**Problem.** Neutrons strike germanium nuclei in a convex SiGe device volume $B$ of volume $V$ and surface area $S$. A burst is generated when a germanium recoil born in $B$ deposits at least the energy $E_c$ in $B$. Find the burst-generation rate $R$, including the leading correction for recoils that leave $B$, and the mean fraction of recoil energy that escapes. Evaluate both for a cuboid.

## 1. Premises and conventions

1. The neutron field is isotropic, uniform and unattenuated in $B$. Its spectral flux $\phi(E)$, integrated over directions, counts neutrons per area, time and energy.
2. Germanium nuclei have uniform number density $N$. The cross-section for producing a recoil of kinetic energy between $T$ and $T+dT$ is $(d\sigma/dT)\,dT$. Each collision gives one recoil, and bursts are counted recoil by recoil.
3. A recoil travels in a straight line and deposits energy $L$ per unit length until it stops. This linear energy transfer (LET) $L$ is constant along the track and the same for all recoils, so the range is $r(T)=T/L$.
4. Recoils born outside $B$, and recoils of other elements, are excluded from $R$.

By premises 1 and 2, birth points are uniformly distributed in $B$. The scattering law is taken to be invariant under rotations; with an isotropic neutron field, the recoil directions are then isotropic at every $T$. Angle brackets denote the average over isotropic unit vectors $\mathbf u$.

## 2. Rate before escape is included

The number of recoils born per unit time with energy in $dT$, from neutrons with energy in $dE$, is

$$N V\,\phi(E)\,\frac{d\sigma}{dT}(E,T)\,dE\,dT .$$

If every recoil deposited all its energy in $B$, the burst condition would be $T\ge E_c$. Hence

$$R_0=NV\int_0^\infty dE\,\phi(E)\,\sigma_c(E),\qquad \sigma_c(E)=\int_{E_c}^{\infty}\frac{d\sigma}{dT}\,dT .$$

The cross-section $d\sigma/dT$ is zero above the largest recoil energy that the kinematics allow.

## 3. Distance from birth point to surface

Let $\ell$ be the distance from the birth point to the surface along the recoil direction, and let $F(s)$ be the probability that $\ell\le s$. Since $B$ is convex, a track that has left it does not return, so the path length inside $B$ is $\min(\ell,r)$.

Fix $\mathbf u$ and divide $B$ into chords parallel to $\mathbf u$. Each chord is labelled by a point $\mathbf y$ in the projection of $B$ onto a plane normal to $\mathbf u$. Let $A(\mathbf u)$ be the area of this projection and $C(\mathbf y)$ the chord length. On one chord, the points within distance $s$ of the exit end fill a length $\min(s,C)$. Integrating over chords and averaging over directions gives

$$F(s)=\frac1V\left\langle\int_{A(\mathbf u)}\min\big(s,C(\mathbf y)\big)\,d^2y\right\rangle .$$

Two facts follow.

- Since $\min(s,C)\le s$, we have $F(s)\le s\langle A\rangle/V$ for every $s$.
- For almost every $\mathbf y$ in the projection, $C>0$, so $\min(s,C)/s\to1$ as $s\to0$. This ratio is bounded by 1, so dominated convergence gives $F(s)=s\langle A\rangle/V+o(s)$.

**Mean projected area.** A surface element $dS$ with unit normal $\mathbf n$ projects onto the area $|\mathbf n\cdot\mathbf u|\,dS$. The surface of a convex body covers its projection twice, apart from a set of zero area, so

$$A(\mathbf u)=\frac12\int_{\partial B}|\mathbf n\cdot\mathbf u|\,dS .$$

For isotropic $\mathbf u$, the cosine $\mu=\mathbf n\cdot\mathbf u$ is uniform on $[-1,1]$, so $\langle|\mu|\rangle=\int_0^1\mu\,d\mu=\tfrac12$. Therefore $\langle A\rangle=S/4$, and

$$\boxed{F(s)=\frac{sS}{4V}+o(s),\qquad F(s)\le\frac{sS}{4V}.}$$

## 4. Mean escaping energy fraction

A recoil of range $r$ carries out the energy $L(r-\ell)$ if $\ell<r$, and none otherwise. Its initial energy is $Lr$. Write the positive part of $r-\ell$ as the length of the interval of values $s$ between $\ell$ and $r$. The average of the indicator of $\ell\le s$ is $F(s)$, so the mean escaping fraction is

$$f(r)=\frac1r\int_0^r F(s)\,ds=\frac1r\int_0^r\frac{sS}{4V}\,ds+o(r).$$

Thus

$$\boxed{f(r)=\frac{rS}{8V}+o(r).}$$

## 5. Escape correction to the burst rate

The deposited energy is $L\min(\ell,r)$. It reaches $E_c$ exactly when both $r$ and $\ell$ are at least

$$s_c=\frac{E_c}{L}.$$

The condition $r\ge s_c$ is the same as $T\ge E_c$. The condition $\ell\ge s_c$ has probability $1-F(s_c)$, because $F$ is continuous. This probability does not depend on $T$, so it factors out of the integrals:

$$R=R_0\,[1-F(s_c)].$$

Inserting the result of section 3 gives, to first order in $s_c$,

$$\boxed{R\simeq R_1=NV\left(1-\frac{S E_c}{4VL}\right)\int_0^\infty dE\,\phi(E)\,\sigma_c(E).}$$

The bound on $F$ shows that $R_1\le R$: the first-order formula does not overestimate the rate.

The lost fraction of bursts can be expressed through the energy fraction $f$ of section 4, taken at leading order with $r=T/L$:

$$\frac{S E_c}{4VL}=\frac{2E_c}{T}\,f(r(T)).$$

The rate factor therefore differs from $1-f$ unless $T=2E_c$. A recoil may lose part of its energy through the surface and still deposit more than $E_c$.

## 6. Next terms for a cuboid

Let the edges be $a,b,d$, and let $s$ be no longer than the shortest edge. A birth point has $\ell>s$ when the point and its displacement by $s\mathbf u$ both lie inside the cuboid. Up to a boundary of zero volume, such points fill a smaller cuboid, so

$$1-F(s)=\frac1V\big\langle(a-s|u_x|)(b-s|u_y|)(d-s|u_z|)\big\rangle .$$

In polar coordinates the required averages are

$$\langle|u_x|\rangle=\frac12,\qquad \langle|u_xu_y|\rangle=\frac23\cdot\frac1\pi=\frac{2}{3\pi},\qquad \langle|u_xu_yu_z|\rangle=\frac14\cdot\frac1\pi=\frac1{4\pi},$$

and the other components follow by symmetry. Expanding the product, with $S=2(ab+bd+da)$, gives

$$1-F(s)=1-\frac{sS}{4V}+\frac{2s^2(a+b+d)}{3\pi V}-\frac{s^3}{4\pi V}.$$

The linear term agrees with section 3. Averaging $F$ over $0\le s\le r$ gives the corresponding energy fraction, for $r$ no longer than the shortest edge:

$$f(r)=\frac{rS}{8V}-\frac{2r^2(a+b+d)}{9\pi V}+\frac{r^3}{16\pi V}.$$

## 7. Numerical illustration: germanium recoils in a SiGe volume

**Data.** The model cuboid has edges 2000 nm, 2000 nm and 500 nm. The following parameters are assumed:

- germanium density $N$ = 10²² cm⁻³;
- LET $L$ = 1 keV/nm;
- burst threshold $E_c$ = 50 keV;
- elastic cross-section $\sigma_0$ = 3 × 10⁻²⁴ cm², independent of neutron energy;
- spectrum $\phi(E)=K/E$ with $K$ = 10⁵ cm⁻² s⁻¹, between $E_a$ = 2 MeV and $E_b$ = 8 MeV, and zero outside.

The scattering model is nonrelativistic, elastic and isotropic in the centre-of-mass frame. The results belong to this model.

**Recoil spectrum.** Let $m$ be the neutron mass, $M$ the germanium mass and $v$ the neutron speed. The centre of mass moves at $v_c=mv/(m+M)$, and in its frame the nucleus has speed $v_c$ before and after the collision. If $\chi$ is the angle between the final nuclear velocity in that frame and the neutron's initial direction, the laboratory recoil energy is

$$T=\frac M2\,2v_c^2(1+\cos\chi)=\frac{\Lambda E}{2}(1+\cos\chi),\qquad \Lambda=\frac{4mM}{(m+M)^2}.$$

Isotropy makes $\cos\chi$ uniform on $[-1,1]$, so $T$ is uniform on $[0,\Lambda E]$ and $d\sigma/dT=\sigma_0/(\Lambda E)$ there. For $M$ = 72.63 amu, $\Lambda$ = 0.05404.

**Folded cross-section.** The neutron threshold $E_c/\Lambda$ = 0.925 MeV lies below $E_a$, so $\sigma_c=\sigma_0[1-E_c/(\Lambda E)]$ throughout the spectrum. Then

$$J=\int_{E_a}^{E_b}\frac KE\,\sigma_0\left(1-\frac{E_c}{\Lambda E}\right)dE
=K\sigma_0\left[\ln\frac{E_b}{E_a}-\frac{E_c}{\Lambda}\left(\frac1{E_a}-\frac1{E_b}\right)\right].$$

This gives $J$ = 3.12 × 10⁻¹⁹ s⁻¹ per nucleus and $R_0=NVJ$ = 6.236 × 10⁻⁹ s⁻¹ per device volume.

**Escape correction.** The critical path is $s_c$ = 50 nm, shorter than the shortest edge. The first-order lost fraction of bursts, given in section 5, is 0.07500. The rates per device volume are:

| Treatment | Rate (s⁻¹) |
|---|---|
| No escape, $R_0$ | 6.236 × 10⁻⁹ |
| Leading correction, $R_1$ | 5.768 × 10⁻⁹ |
| All cuboid terms, $R$ | 5.776 × 10⁻⁹ |

The first-order rate is below the full cuboid rate by 0.13 percent.

The retained fraction of bursts $R/R_0$ is plotted against the critical path $s_c$, up to the shortest edge, with the cuboid edges held at 2000 nm, 2000 nm and 500 nm. The two treatments nearly coincide at the marked $s_c$ = 50 nm and separate as the path grows. At $s_c$ = 500 nm the leading correction leaves a fraction 0.25, whereas all cuboid terms give 0.36.

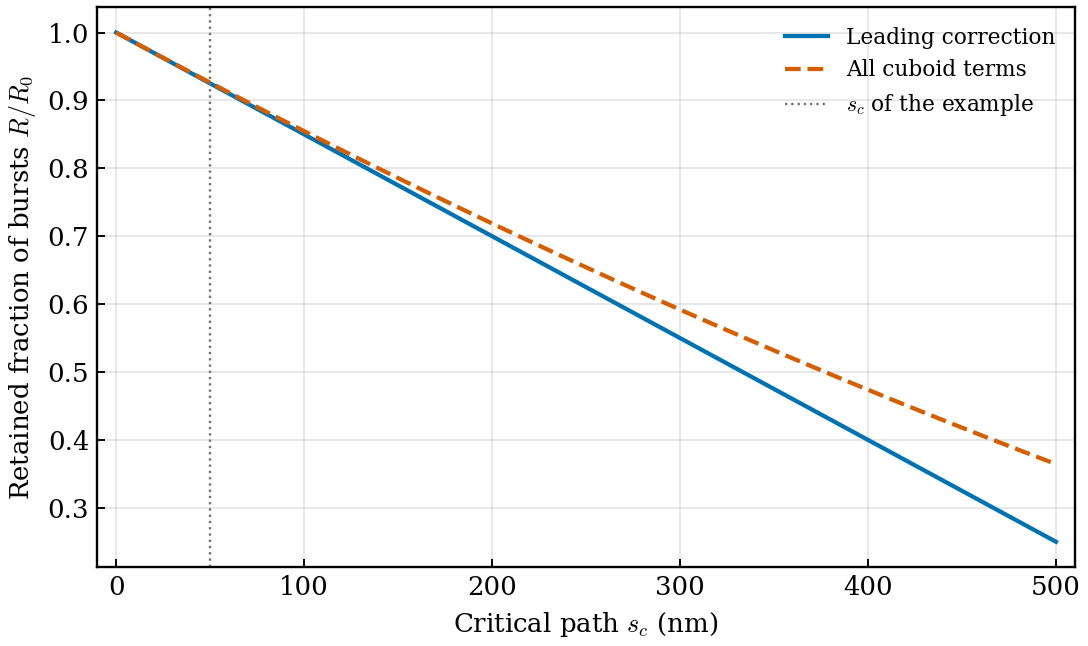

**Energy escape at one recoil energy.** A recoil of 150 keV has range 150 nm. Its mean escaping fraction is 0.1125 at leading order and 0.1090 with all cuboid terms. Multiplying the leading value by $2E_c/T$ gives 0.07500, the first-order lost fraction of bursts found above.

**Expected count.** For 10⁶ identical, separately counted volumes irradiated for 3600 s, the expected number of germanium-recoil bursts is the product of rate, number of volumes and time. With the leading escape correction it is **20.8 bursts**, compared with 22.4 when escape is ignored.